QUESTION: Does ΔG or ΔH belong in the apparent activation energy of Ge(100) regrowth?

I am modelling solid-phase epitaxial regrowth at a planar (100) interface between amorphous and crystalline Ge. Atoms join the crystal by thermally activated rearrangements, and I also allow the reverse jumps. The net interface velocity is

v = v₀ exp(−E/kT) [1 − exp(−ΔG/kT)].

Here ΔG and ΔH are the positive free energy and enthalpy released per rearrangement, T is the absolute temperature and k is Boltzmann's constant. The pressure is fixed, and v₀ and E do not depend on T.

What slope does an Arrhenius plot of v have at 650 K? I get a correction to E with ΔG in the numerator, but a colleague gets ΔH. Which is right, and how much does it matter?

ANSWER

Your colleague is right:

Eapp = E − ΔH / [exp(ΔG/kT) − 1].

The ΔG in the exponential stays, and the one in the numerator has to be ΔH. Below are the route to the wrong formula, the sign that it is wrong, and the repair.

Conventions: β = 1/(kT), x = ΔG/(kT), and

Eapp = −d ln v/dβ = kT² d ln v/dT.

The released quantities are amorphous minus crystalline, so ΔG = ΔH − TΔS with ΔS = S(amorphous) − S(crystalline), also per rearrangement.

For numbers I use a model with assumed parameters: E = 2.2 eV, ΔH = 0.12 eV and ΔS = 0.02 meV/K, the last two taken as independent of T. The energies below are therefore results of this model. The prefactor v₀ drops out of the slope and needs no value.

THE WRONG ATTEMPT (do not use its result)

Take the logarithm of the velocity:

(1) ln v = ln v₀ − βE + ln[1 − exp(−x)].

Differentiate with respect to β. The last term gives exp(−x)/[1 − exp(−x)] times dx/dβ, and that fraction equals 1/[exp(x) − 1]:

(2) d ln v/dβ = −E + (dx/dβ) / [exp(x) − 1].

Now x = βΔG, and ΔG is treated as a constant:

(3) dx/dβ = ΔG. [WRONG]

This leads to

(4) Eapp = E − ΔG / [exp(ΔG/kT) − 1]. [WRONG]

In the model at 650 K, ΔG = 0.107 eV and x = 1.91, so (4) gives 2.1814 eV.

THE SYMPTOM

Compute the slope from the velocity itself, without any formula for Eapp. Evaluate v at T₁ = 649 K and T₂ = 651 K, with ΔG = ΔH − TΔS worked out afresh at each temperature, and form

slope = −k [ln v(T₂) − ln v(T₁)] / (1/T₂ − 1/T₁).

The result is 2.1791 eV, which is lower than the value from (4).

The finite temperature step cannot explain the gap. By the mean value theorem, the true Eapp equals this slope at some temperature between T₁ and T₂. So a correct formula must pass through that value within the interval.

Formula (4) does not. Its correction can be written as kT · x/[exp(x) − 1]. When T rises, kT grows. At the same time x = ΔH/(kT) − ΔS/k falls, which makes x/[exp(x) − 1] grow for x > 0. The correction therefore grows with T, and the lowest value of (4) in the interval is the one at T₂. That value is 2.1813 eV, still above the slope. Formula (4) thus contradicts the velocity law it came from.

THE FAULTY LINE

It is line (3). Lines (1) and (2) are sound. An Arrhenius slope compares velocities at different temperatures, and ΔG changes between them because

dΔG/dT = −ΔS at constant pressure.

Holding ΔG fixed while T varies amounts to setting ΔS = 0.

THE MENDED DERIVATION

Differentiate the quotient ΔG/T at constant pressure:

d(ΔG/T)/dT = (1/T) dΔG/dT − ΔG/T²
= −ΔS/T − ΔG/T²
= −(ΔG + TΔS)/T²
= −ΔH/T².

This is the Gibbs-Helmholtz relation. Since d/dβ = −kT² d/dT,

(3′) dx/dβ = −kT² · (1/k) · (−ΔH/T²) = ΔH.

Put this into (2) and change the sign:

(4′) Eapp = E − ΔH / [exp(ΔG/kT) − 1].

The derivation did not need ΔH and ΔS to be constant. If they vary with temperature, insert their values at the temperature where the slope is taken.

The same result follows from counting jumps. Write v = r₊ − r₋ with

r₊ = v₀ exp(−E/kT),
r₋ = v₀ exp[−(E + ΔG)/kT].

The forward term has the Arrhenius slope E. By (3′), the reverse term has the slope E + ΔH, although E + ΔG stands in its exponent. Hence

Eapp = [E r₊ − (E + ΔH) r₋] / (r₊ − r₋)
= E − ΔH r₋/(r₊ − r₋).

Because r₋/r₊ = exp(−x), the last fraction is 1/[exp(x) − 1], and (4′) is back. This also explains the sign of the correction. The reverse jumps have the larger activation energy, so on heating they gain on the forward jumps, and the net velocity rises less steeply than r₊.

THE SIZE OF THE ERROR AT 650 K

Correction subtracted from E:
- with ΔH (right): 20.85 meV
- with ΔG (wrong): 18.59 meV

Apparent activation energy:
- right: 2.1791 eV
- wrong: 2.1814 eV

The right value agrees with the slope computed directly from the velocities. Subtracting (4′) from (4) gives the error in closed form:

Eapp(wrong) − Eapp(right) = (ΔH − ΔG) / [exp(x) − 1] = TΔS / [exp(x) − 1].

In the model this is 2.26 meV. It is positive because ΔS > 0, so the wrong formula puts the apparent energy too high. Measured against E that is 0.10 percent. Measured against the reverse-jump correction it is 10.8 percent, since the slip multiplies that correction by ΔG/ΔH.

The apparent activation energy from each formula is plotted against temperature, with E = 2.2 eV, ΔH = 0.12 eV and ΔS = 0.02 meV/K held fixed. Both curves drop further below E as T rises, but the one with ΔG drops too little, and the gap between them widens.

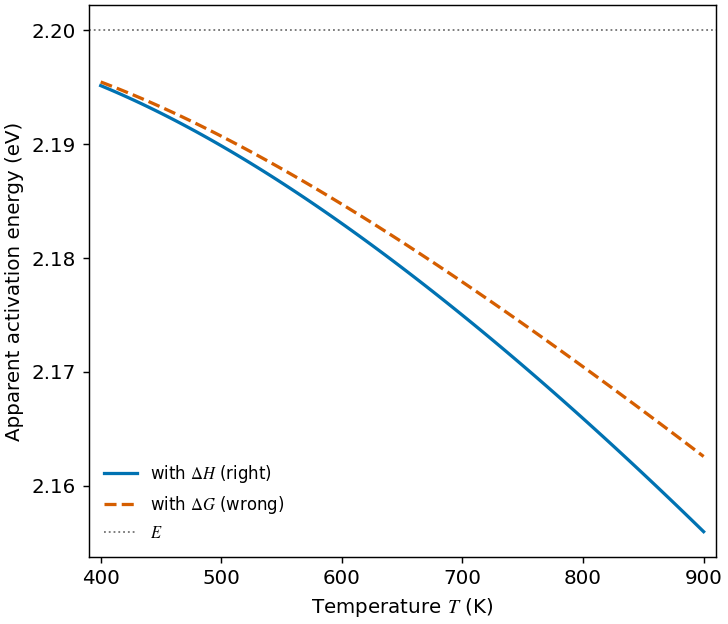

The error also carries over if you work backwards from a known slope to E. The wrong formula adds back too small a correction, so E comes out too low by the same 2.26 meV. If you then choose v₀ to reproduce the velocity at 650 K, it is multiplied by exp[−TΔS/(kT(exp(x) − 1))] = 0.960, which makes it 4.0 percent too small.

So for your fit: keep ΔG in the exponential, and put ΔH in the numerator.